# How a microwave breakdown threshold responds to pressure, tube size, frequency, pulse length and attachment

A quartz tube of inner radius 2 cm and length 10 cm holds nitrogen at 100 Pa, and a microwave field at 2.45 GHz is to ignite it. **By what factor does the threshold field change when one condition is changed, and does the answer differ if the tube starts at 1000 Pa?**

## Conventions and premises

- $E_\text{rms}$ is the root-mean-square field inside the gas. It is uniform over the tube, and the electron density is low enough to leave it undisturbed.
- The gas temperature is fixed, so the pressure $p$ measures the gas density.
- Electrons diffuse freely, and the walls remove every electron that arrives.
- The momentum-transfer collision frequency $\nu_m$ does not depend on electron energy.
- The ionisation frequency $\nu_i$ follows the cycle-averaged heating, not the instantaneous field.

## The result to be used

**Effective field.** An electron of charge $-e$ and mass $m$ in the field $\sqrt2\,E_\text{rms}\cos\omega t$ has a mean velocity $v$ that obeys

$$m\frac{dv}{dt}=-\sqrt2\,eE_\text{rms}\cos\omega t-m\nu_m v .$$

The steady oscillation absorbs the cycle-averaged power

$$P=\frac{e^2E_\text{rms}^2}{m}\,\frac{\nu_m}{\nu_m^2+\omega^2}.$$

A constant field $E_\text{eff}$ would deliver $e^2E_\text{eff}^2/(m\nu_m)$. Equating the two powers gives

$$E_\text{eff}=E_\text{rms}\frac{\nu_m}{\sqrt{\nu_m^2+\omega^2}} .$$

**Diffusion loss.** With diffusion coefficient $D$ and attachment frequency $\nu_a$, the electron density obeys

$$\frac{\partial n}{\partial t}=D\nabla^2n+(\nu_i-\nu_a)n .$$

The slowest-decaying shape that vanishes on all walls is $J_0(j_{01}r/R)\cos(\pi z/L)$, with $z$ measured from the middle of the tube and $j_{01}=$ 2.405 the first zero of $J_0$. It loses electrons at the rate $D/\Lambda^2$, where

$$\frac1{\Lambda^2}=\left(\frac{\pi}{L}\right)^2+\left(\frac{j_{01}}{R}\right)^2 .$$

**Threshold condition.** In a continuous field, breakdown starts when this shape stops decaying. In a pulse of length $\tau$ and constant amplitude, its central density must grow from $n_0$ to $n_b$. Both cases are contained in

$$\nu_i(E_\text{eff})=\Gamma,\qquad \Gamma=\nu_a+\frac{D}{\Lambda^2}+\frac{\ln(n_b/n_0)}{\tau},$$

where the last term is zero for a continuous field.

## A model gas for the calculation

The gas coefficients are assumed round values, so the thresholds below belong to the model and are not measured properties of nitrogen.

| Model relation | Assumed parameter |
|---|---|
| $\nu_m=\kappa p$ | $\kappa$ = 4 × 10⁷ s⁻¹ Pa⁻¹ |
| $D=d/p$ | $d$ = 10⁴ Pa m²/s |
| $\nu_i=a\,p\,\left(\dfrac{E_\text{eff}}{b\,p}\right)^{\beta}$ | $a$ = 5 × 10⁵ s⁻¹ Pa⁻¹, $b$ = 100 V/(m Pa), $\beta$ = 5 |
| $\nu_a=0$ | until attachment is added |

Solving $\nu_i=\Gamma$ for the field gives

$$E_\text{rms}=b\,p\left(\frac{\Gamma}{a\,p}\right)^{1/\beta}\sqrt{1+\frac{\omega^2}{\nu_m^2}} .$$

This formula supports two rules for reasoning:

1. At fixed pressure and frequency, multiplying the required ionisation rate $\Gamma$ by a factor $F$ multiplies the threshold by $F^{1/\beta}$.
2. At fixed pressure and $\Gamma$, the threshold is proportional to $\sqrt{\nu_m^2+\omega^2}$.

For the starting tube, $\Lambda$ = 0.805 cm. The continuous-field thresholds are:

| Starting pressure | $\nu_m/\omega$ | $D/\Lambda^2$ | $E_\text{rms}$ at threshold |
|---|---|---|---|
| 100 Pa | 0.260 | 1.54 × 10⁶ s⁻¹ | 198 V/cm |
| 1000 Pa | 2.60 | 1.54 × 10⁵ s⁻¹ | 213 V/cm |

At 100 Pa the electrons oscillate with a displacement amplitude of 0.020 mm. Their mean free path, taken as rms speed divided by $\nu_m$, is $\sqrt{3D/\nu_m}$ = 0.27 mm. Both lengths are less than one fiftieth of the tube radius, consistent with a diffusion description.

## Change 1: double the pressure

**Reasoning.** Two effects compete. Denser gas slows diffusion, which lowers the threshold. It also requires a larger effective field to keep the same $E_\text{eff}/p$. More frequent collisions offset part of that requirement by improving the heating when $\nu_m$ is below $\omega$.

With diffusion as the sole loss and $x=\nu_m/\omega$, the threshold formula reduces to

$$E_\text{rms}\propto p^{-2/\beta}\sqrt{1+x^2} .$$

Its logarithmic slope is

$$\frac{d\ln E_\text{rms}}{d\ln p}=\frac{x^2}{1+x^2}-\frac2\beta .$$

For $\beta>2$ the slope changes from negative to positive at

$$\frac{\nu_m}{\omega}=\sqrt{\frac{2}{\beta-2}} .$$

The minimum therefore lies at $\nu_m$ = 0.816 $\omega$, or 314 Pa. Doubling from 100 Pa stays below this pressure, so the threshold must fall. Doubling from 1000 Pa starts above it, so the threshold must rise.

The size can also be bounded. Doubling $p$ multiplies the square root by a factor between 1 and 2. The threshold factor must therefore lie between $2^{-2/\beta}$ = 0.758 and $2^{1-2/\beta}$ = 1.52.

**Calculation.** The factor is

$$2^{-2/\beta}\sqrt{\frac{1+4x^2}{1+x^2}},$$

with $x$ taken at the starting pressure. It equals 0.827 from 100 Pa and 1.44 from 1000 Pa. The first is a fall of 17 %, the second a rise of 44 %.

## Change 2: halve the radius, or double the length

**Reasoning.** A narrower tube loses electrons faster, so its threshold rises. Halving $R$ multiplies the radial part of $1/\Lambda^2$ by 4 and leaves the axial part alone. The total loss therefore grows by less than 4, and the threshold by less than $4^{1/\beta}$ = 1.32.

A longer tube loses fewer electrons, so its threshold falls. The axial part supplies 6.4 % of $1/\Lambda^2$ at the start, and doubling $L$ removes three quarters of that part. The root $1/\beta$ then weakens the response further.

**Calculation.** Halving the radius multiplies $1/\Lambda^2$ by 3.81 and the threshold by 1.31. Doubling the length instead multiplies the threshold by 0.990. These factors hold at both pressures, because diffusion is the sole loss and $D$ cancels from the ratio.

## Change 3: lower the frequency to 0.915 GHz

**Reasoning.** The pressure and the loss rate stay the same, so the required $E_\text{eff}$ stays the same. At lower frequency the electron current is more nearly in phase with the field, and less $E_\text{rms}$ is needed. The threshold falls at both pressures.

By rule 2, the factor lies between the frequency ratio, 0.373, and 1. The frequency term carries more weight when $\nu_m/\omega$ is small, so the response is stronger at 100 Pa.

**Calculation.** With $\omega'$ the new angular frequency,

$$\frac{E'_\text{rms}}{E_\text{rms}}=\sqrt{\frac{\nu_m^2+\omega'^2}{\nu_m^2+\omega^2}} .$$

The factor is 0.440 at 100 Pa and 0.943 at 1000 Pa. The pressure of lowest threshold also moves, in proportion to $\omega$, from 314 Pa to 117 Pa.

## Change 4: replace the continuous field by a pulse

Let the pulse last 10⁻⁵ s, and let breakdown require $n_b/n_0$ = 10⁸.

**Reasoning.** Balancing the losses is no longer enough, because the density must also grow within the pulse. The threshold rises. By rule 1, its factor is

$$\left[1+\frac{\Lambda^2}{D}\frac{\ln(n_b/n_0)}{\tau}\right]^{1/\beta} .$$

Because $D=d/p$, the added term is proportional to $p/\tau$. The pulse therefore raises the threshold by a larger factor at the higher pressure, where diffusion is slower.

**Calculation.** The growth term is 1.84 × 10⁶ s⁻¹. The threshold factor is 1.17 at 100 Pa and 1.67 at 1000 Pa. A pulse one tenth as long at 100 Pa would give the second factor too, since it has the same $p/\tau$.

## Change 5: add an attaching trace gas

Let the trace gas add an assumed attachment frequency $\nu_a=\eta p$ with $\eta$ = 5 × 10³ s⁻¹ Pa⁻¹, independent of the field. The other coefficients are kept.

**Reasoning.** Attachment is a further loss, so the continuous-field threshold rises. Attachment grows as $p$ while diffusion falls as $1/p$, so their ratio grows as $p^2$. A tenfold pressure makes attachment a hundred times more important relative to diffusion.

**Calculation.** The ratio $\nu_a\Lambda^2/D$ is 0.324 at 100 Pa and 32.4 at 1000 Pa. The threshold factors $(1+\nu_a\Lambda^2/D)^{1/\beta}$ are 1.06 and 2.02.

## A second-order question: where does a pulse put the best pressure?

**Reasoning.** Return to the gas without attachment. Let $\phi$ be the share of diffusion in $\Gamma$. Differentiating the threshold formula gives

$$\frac{d\ln E_\text{rms}}{d\ln p}=\frac{x^2}{1+x^2}-\frac{1+\phi}{\beta} .$$

A continuous field has $\phi=1$; a pulse has $\phi<1$. The negative term is then smaller, so the slope reaches zero at a smaller $x$. The best pressure must move down.

Since $\phi$ stays between 0 and 1, the new optimum must lie between $x=1/\sqrt{\beta-1}$ = 0.500 and $x=\sqrt{2/(\beta-2)}$ = 0.816.

**Calculation.** For the pulse of change 4, the slope vanishes at $x$ = 0.584. The best pressure moves from 314 Pa to 225 Pa.

The threshold field $E_\text{rms}$ is plotted against pressure for a continuous field and for the pulse of 10⁻⁵ s, both at 2.45 GHz in the tube of radius 2 cm and length 10 cm, without attachment. Each curve falls to a minimum, marked by a vertical line, and then rises. The pulse curve lies above the continuous one by a factor that grows with pressure, which puts its minimum at the lower pressure.

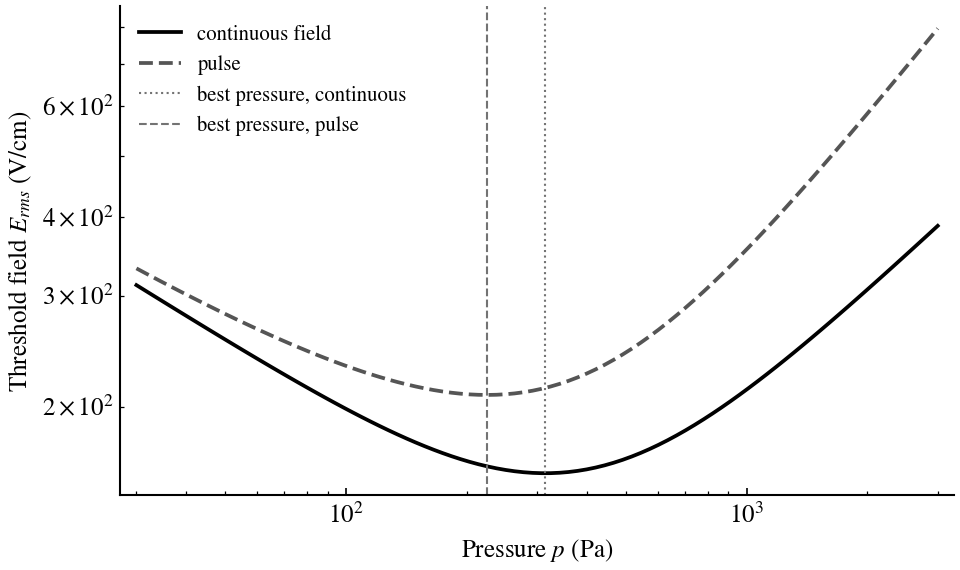

## Summary of the responses

Each entry is the new threshold divided by the continuous-field threshold at the stated starting pressure.

| Single change | From 100 Pa | From 1000 Pa |
|---|---|---|
| Pressure doubled | 0.827 | 1.44 |
| Radius halved | 1.31 | 1.31 |
| Length doubled | 0.990 | 0.990 |
| Frequency lowered to 0.915 GHz | 0.440 | 0.943 |
| Pulse of 10⁻⁵ s | 1.17 | 1.67 |
| Attaching trace gas added | 1.06 | 2.02 |

Among these changes, the pressure change alone reverses sign between the columns, because the two starting pressures lie on opposite sides of the minimum.